A slab of cold electrons sits between two grounded plates, with uniform, immobile ions filling the whole gap. Push the slab sideways and it swings back and forth, in principle forever. An implicit particle-in-cell scheme makes this motion decay, by a factor per step that depends on the time step $\Delta t$. That numerical flaw carries information: the black curve below belongs to a slab whose total sheath width $s_0$ is not given, and its decay is enough to find it.

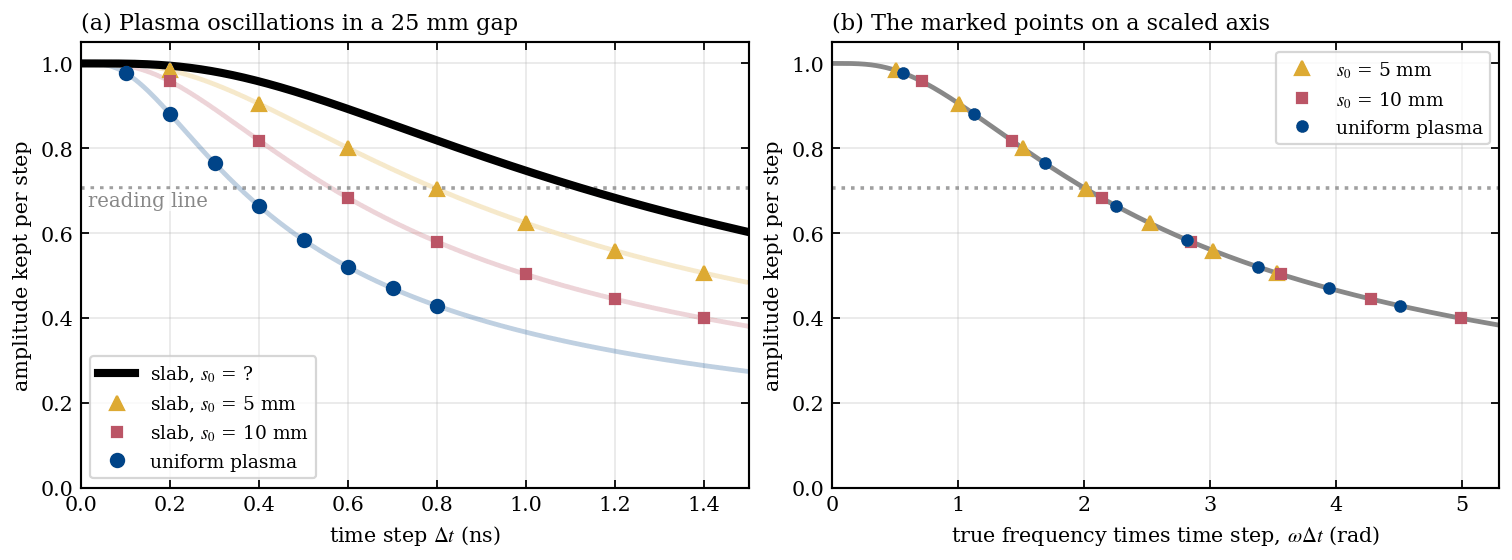

**Step 1: sheath width sets the frequency.** Let $n$ be the electron density in the slab and $L=25$ mm the gap. A shift $X$ widens one sheath and narrows the other, so their voltages differ by $en s_0X/\varepsilon_0$. The plates are at equal potential, so a bulk field acting over the length $L$ must cancel this difference. The restoring field is therefore $(en/\varepsilon_0)(s_0/L)X$, weaker than in a uniform plasma by $s_0/L$, and the slab oscillates at

$$\omega=\omega_p\sqrt{s_0/L},$$

where $\omega_p=5.64$ rad/ns is the plasma frequency for all the curves here. Thin sheaths make a slow oscillator.

**Step 2: the scheme sees only $\omega\Delta t$.** The electron displacement $\xi$ is advanced with an averaged acceleration that includes the future one:

$$\xi_{n+1}-2\xi_n+\xi_{n-1}=\Delta t^2\,\bar a_n,\qquad \bar a_n=\tfrac12(\bar a_{n-1}+a_{n+1}).$$

For small oscillations the implicit field solve delivers the restoring force at the new position, $a_{n+1}=-\omega^2\xi_{n+1}$. Let every quantity change by a factor $z$ per step. Then

$$(2z-1)(z-1)^2+(\omega\Delta t)^2z^3=0.$$

The plotted amplitude is $|z|$ for the oscillating pair of roots. Density, gap and sheath width enter only through $\omega$. This is why the three sets of markers, well separated in (a), interleave along a single curve in (b). On the time axis of (a), changing $s_0$ can only stretch that curve horizontally, by a factor proportional to $1/\sqrt{s_0}$.

**Step 3: why the curves start flat.** Written out, the average gives the accelerations at steps $n+1,\,n,\,n-1,\dots$ the weights $\tfrac12,\tfrac14,\tfrac18,\dots$, whose mean time is exactly step $n$. A force with a net time shift would contain a part proportional to velocity, which acts as friction or drive. Centring removes that part at leading order. What survives is a loss per step of $(\omega\Delta t)^4/2$ for $\omega\Delta t\ll1$, hence the plateau at the upper left.

A physical friction rate $\nu$ would look different. For weak damping it multiplies the amplitude by about $e^{-\nu\Delta t/2}$ per step, which gives a finite slope right from $\Delta t=0$. The black curve has no such slope, so its decay can be used as a measure of $\omega$ alone.

**Step 4: a height with an exact meaning.** At $\omega\Delta t=2$ the cubic factorises:

$$6z^3-5z^2+4z-1=(3z-1)(2z^2-z+1).$$

The quadratic holds the oscillating pair. The product of its roots is $\tfrac12$, so $|z|=1/\sqrt2$: the scheme discards half the oscillation's squared amplitude every step. That is the height of the dotted line, and in (b) the grey curve crosses it at 2.

Explicit leapfrog becomes unstable once the fastest oscillation present passes this same value, 2. In a slab, the fastest is the plasma oscillation inside the bulk, at $\omega_p$, not the slower swing of the whole slab. The explicit limit for every case in (a) is therefore where the blue curve meets the dotted line, near 0.35 ns. The black curve crosses well beyond that, at a step where the implicit scheme is still stable.

**Step 5: read the black curve.** Find the time step $\Delta t_*$ at which the black curve crosses the dotted line in (a). Setting $\omega_p\Delta t_*\sqrt{s_0/L}=2$ gives

$$s_0=\frac{4L}{\omega_p^2\,\Delta t_*^2}=\frac{3.14\ \text{mm ns}^2}{\Delta t_*^2}.$$

Your reading should put $s_0$ close to 2.5 mm. The black curve falls by about 0.3 per nanosecond here, so a height error of 0.01 shifts the crossing by about 0.03 ns and the sheath width by about 6%. On the plateau the same height error would be far more costly, because there the amplitude hardly responds to $\omega$.

**Step 6: test the whole shape.** One crossing fixes the stretch; a second height tests whether the curve really is a stretched copy. Start at the red square at 0.4 ns and move horizontally to the right until you meet the black curve. Call the ratio of the two time steps $r$. Equal heights mean equal $\omega\Delta t$, so

$$s_0=\frac{10\ \text{mm}}{r^2}.$$

Repeat from the red square at 0.6 ns. The ratio is the same, and it leads to the same sheath width as the crossing did, this time without using the value of $\omega_p$.

This second route still relies on the two slabs sharing one density and one gap. The decay fixes only $\omega^2\propto n s_0/L$: a slab with 5 mm of sheath and half the electron density, in the same gap, would trace exactly the same black curve. The shape gives the frequency, and the known density and gap turn it into a length.